## Composition of the apparent activation energy in reaction-diffusion theory

### Premises and conventions

An interface between silicon and SiO$_2$ lies at $x=0$, and the oxide fills $x>0$. Stress breaks passivated Si–H bonds, of initial areal density $N_0$. Each broken bond leaves one interface trap and releases one hydrogen atom. The trap density is $N(t)$, with $N(0)=0$, and the oxide initially contains no mobile hydrogen. The derivation rests on these premises:

1. The interface reaction obeys
$$\frac{dN}{dt}=k_f\,(N_0-N)-k_r\,N\,c_H(0,t),\tag{1}$$
where $c_H$ is the volume concentration of atomic hydrogen.
2. Few bonds are broken, $N\ll N_0$, and the net rate is small against the forward rate, $dN/dt\ll k_fN_0$.
3. Hydrogen moves by diffusion in one dimension with a constant diffusivity at each temperature, and the oxide is treated as a half-space. All released hydrogen is stored in the diffusing species, which is either H or H$_2$.
4. In the H$_2$ case, conversion at the interface is in equilibrium: $c_{H_2}(0,t)=K_2\,c_H(0,t)^2$.
5. The oxide field is held fixed, and
$$k_f=k_{f0}e^{-E_f/kT},\quad k_r=k_{r0}e^{-E_r/kT},\quad D=D_0e^{-E_D/kT},$$
$$D_2=D_{20}e^{-E_{D2}/kT},\quad K_2=K_{20}e^{-E_K/kT}.$$
Here $D$ belongs to H and $D_2$ to H$_2$. The prefactors and $N_0$ do not depend on temperature. With this sign convention, a negative $E_K$ means that $K_2$ falls as temperature rises.

The activation energy of the degradation at fixed time, $E_A$, and that of the time $t_f$ to a fixed degradation, $E_t$, are defined by
$$E_A=-\left.\frac{\partial\ln N}{\partial(1/kT)}\right|_{t},\qquad E_t=+\left.\frac{\partial\ln t_f}{\partial(1/kT)}\right|_{N}.\tag{2}$$

### Step 1: the interface condition

Division of (1) by $k_fN_0$ gives, without approximation,
$$\frac{k_r\,N\,c_H(0,t)}{k_fN_0}=1-\frac{N}{N_0}-\frac{1}{k_fN_0}\frac{dN}{dt}.\tag{3}$$
By premise 2 the last two terms are dropped, so that
$$N\,c_H(0,t)=B,\qquad B=\frac{k_f}{k_r}N_0.\tag{4}$$

### Step 2: surface concentration produced by the released hydrogen

Let $c$ be the concentration of the diffusing species, $\mathcal D$ its diffusivity and $\nu$ the number of H atoms it carries: $\nu=1$ for H and $\nu=2$ for H$_2$. Conservation of hydrogen requires an injected flux $J=(1/\nu)\,dN/dt$.

One particle per unit area released at the interface a time $\tau$ earlier has the profile
$$G(x,\tau)=\frac{e^{-x^2/4\mathcal D\tau}}{\sqrt{\pi\mathcal D\tau}}.\tag{5}$$
This function satisfies $\partial_\tau G=\mathcal D\,\partial_x^2G$, has zero slope at $x=0$ for $\tau>0$, and integrates to one over $x>0$. The diffusion equation is linear, so the contributions of all release times add:
$$c(0,t)=\frac1\nu\int_0^t\frac{dN/ds}{\sqrt{\pi\mathcal D(t-s)}}\,ds.\tag{6}$$

Insert the trial form $N=At^n$ with $n>0$ and substitute $s=tu$. The remaining integral is a beta function:
$$c(0,t)=\frac{nA\,t^{n-1/2}}{\nu\sqrt{\pi\mathcal D}}\int_0^1u^{n-1}(1-u)^{-1/2}du
=\frac{A\,g_n}{\nu\sqrt{\mathcal D}}\,t^{n-1/2},\tag{7}$$
$$g_n=\frac{\Gamma(n+1)}{\Gamma(n+\tfrac12)}.$$
The factor $g_n$ is a pure number and carries no activation energy.

### Step 3: atomic hydrogen

With $\nu=1$ and $\mathcal D=D$, equations (4) and (7) give
$$\frac{A^2g_n}{\sqrt D}\,t^{2n-1/2}=B.$$
The right side is constant in time, hence $n=1/4$. Solving for $A$ yields
$$N(t)=\left[\frac{\Gamma(3/4)}{\Gamma(5/4)}\,\frac{k_fN_0}{k_r}\right]^{1/2}(Dt)^{1/4}.\tag{8}$$

### Step 4: molecular hydrogen

Premise 4 and equation (4) give $c_{H_2}(0,t)=K_2B^2/N^2$. With $\nu=2$ and $\mathcal D=D_2$, equation (7) then requires
$$\frac{A^3g_n}{2\sqrt{D_2}}\,t^{3n-1/2}=K_2B^2.$$
Hence $n=1/6$ and
$$N(t)=\left[\frac{2\,\Gamma(2/3)}{\Gamma(7/6)}\,K_2\left(\frac{k_fN_0}{k_r}\right)^2\right]^{1/3}(D_2t)^{1/6}.\tag{9}$$

### Step 5: the power laws are the unique solutions

Suppose that two solutions $a$ and $b$ share the same initial state. Put $u=c_a-c_b$ and $U(x,t)=\int_x^\infty u\,dx'$, with $u$, its slope and $U$ vanishing at large $x$, and with $\int_0^\infty U^2dx\to0$ as $t\to0$. Since $\partial_xU=-u$, integration of the diffusion equation from $x$ to infinity gives $\partial_tU=\mathcal D\,\partial_x^2U$. Multiplication by $U$ and integration by parts yield
$$\frac{d}{dt}\int_0^\infty\frac{U^2}{2}\,dx=\mathcal D\,u(0,t)\,U(0,t)-\mathcal D\int_0^\infty u^2\,dx.\tag{10}$$

Conservation gives $N_a-N_b=\nu U(0,t)$. In both cases the surface concentration is a decreasing function of $N$, namely $B/N$ or $K_2B^2/N^2$. Therefore $u(0,t)$ and $U(0,t)$ have opposite signs or both vanish, and the right side of (10) is not positive. A non-negative integral that starts at zero and cannot grow remains zero. The two solutions coincide, so (8) and (9) follow from the premises and not from the choice of trial form.

### Step 6: activation energy at fixed time

The logarithm of (8) is
$$\ln N=\text{const}+\tfrac12\ln k_f-\tfrac12\ln k_r+\tfrac14\ln D+\tfrac14\ln t.$$
Each Arrhenius factor contributes its energy multiplied by its exponent. Definition (2) therefore gives, for atomic H,
$$\boxed{E_A^{H}=\frac{E_f-E_r}{2}+\frac{E_D}{4}}\tag{11}$$
The reverse barrier enters with a minus sign because $k_r$ stands in the denominator.

For H$_2$, equation (9) contains $(k_f/k_r)^{2/3}$, $K_2^{1/3}$ and $D_2^{1/6}$, so that
$$\boxed{E_A^{H_2}=\frac{2(E_f-E_r)}{3}+\frac{E_K}{3}+\frac{E_{D2}}{6}}\tag{12}$$

### Step 7: activation energy of the time to a fixed shift

Let each trap hold one elementary charge $q$ at the interface, and let the oxide capacitance per area $C_{ox}$ be independent of temperature. The magnitude of the threshold shift is then $|\Delta V_T|=qN/C_{ox}$, and a fixed shift means a fixed trap density $N_f$. Both cases have the form $N=A_0e^{-E_A/kT}t^n$, with $A_0$ independent of temperature. Solving for time,
$$t_f=\left(\frac{N_f}{A_0}\right)^{1/n}e^{E_A/(nkT)},\qquad\boxed{E_t=\frac{E_A}{n}}\tag{13}$$
Explicitly,
$$E_t^{H}=2(E_f-E_r)+E_D,\qquad E_t^{H_2}=4(E_f-E_r)+2E_K+E_{D2}.\tag{14}$$
The diffusion barrier has unit weight in both expressions, because diffusivity and time enter (8) and (9) as a product.

### Numerical illustration: SiO$_2$ device with atomic H diffusion

Consider a model device with an oxide of thickness $d=$ 50 nm, stressed at $T_1=$ 400 K for $t_1=$ 10⁴ s. The time to the same shift is sought at $T_2=$ 350 K and the same oxide field. The following parameters are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| $E_f$ | 0.3 eV |
| $E_r$ | 0.2 eV |
| $E_D$ | 0.6 eV |
| $k_{f0}$ | 5 s$^{-1}$ |
| $k_{r0}$ | 10⁻¹⁶ cm$^3$ s$^{-1}$ |
| $D_0$ | 10⁻⁹ cm$^2$ s$^{-1}$ |
| $N_0$ | 5 × 10¹² cm$^{-2}$ |
| Relative permittivity of the oxide | 3.9 |

Equation (11) gives $E_A=$ 0.200 eV, and division by $n=1/4$ gives $E_t=$ 0.800 eV.

At $T_1$ and $t_1$, equation (8) gives $N=$ 9.88 × 10¹⁰ cm$^{-2}$. With $C_{ox}=\varepsilon_r\varepsilon_0/d$, where $\varepsilon_r$ is the relative permittivity, the shift is $|\Delta V_T|=$ 0.229 V. After the same time at $T_2$, the trap density is 4.31 × 10¹⁰ cm$^{-2}$.

The time at $T_2$ to the shift reached at $T_1$ follows from (13):
$$t_2=t_1\exp\left[\frac{E_t}{k}\left(\frac1{T_2}-\frac1{T_1}\right)\right].$$
The exponential factor is 27.5, which gives $t_2=$ 2.75 × 10⁵ s.

Lowering the temperature lengthens the time to a fixed shift much more strongly than it reduces the trap density at fixed time: at 350 K the two factors are 27.5 and 2.29. Both are plotted against $T_2$ relative to $T_1=$ 400 K, with $t_1=$ 10⁴ s and the oxide field held fixed. On the logarithmic axis the time factor lies four times as far above unity as the density factor at every temperature below $T_1$, because $E_t=4E_A$.

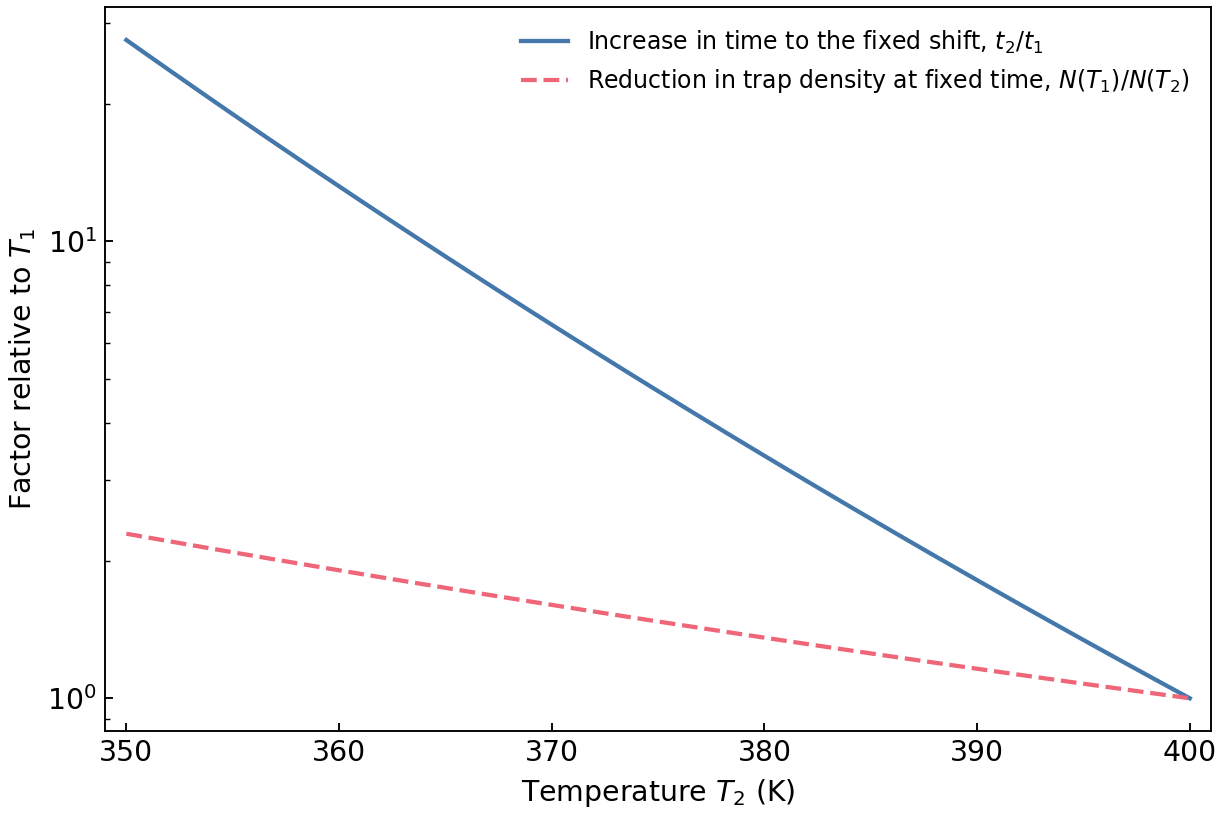

The premises can be checked at both end points:

- **Bond depletion.** The first dropped term in (3) is $N/N_0=$ 0.0198 at both end points, since the shift is the same.
- **Net rate.** The second dropped term is $N/(4t\,k_fN_0)$. It equals 5.95 × 10⁻⁴ at $(T_1,t_1)$ and 7.49 × 10⁻⁵ at $(T_2,t_2)$.
- **Oxide thickness.** Integrating (5) beyond $d$ gives $\mathrm{erfc}\left[d/(2\sqrt{D\tau})\right]$, which increases with the age $\tau$. Since no atom is older than $t$, the half-space solution places at most a fraction $\mathrm{erfc}\left[d/(2\sqrt{Dt})\right]$ of the hydrogen beyond the oxide. This bound is 1.65 × 10⁻¹¹ at $(T_1,t_1)$ and 8.61 × 10⁻⁶ at $(T_2,t_2)$.

For this model device, an activation energy of 0.200 eV in the shift at fixed time thus corresponds to 0.800 eV in the time to a fixed shift, and lowering the temperature from 400 K to 350 K lengthens that time from 10⁴ s to 2.75 × 10⁵ s.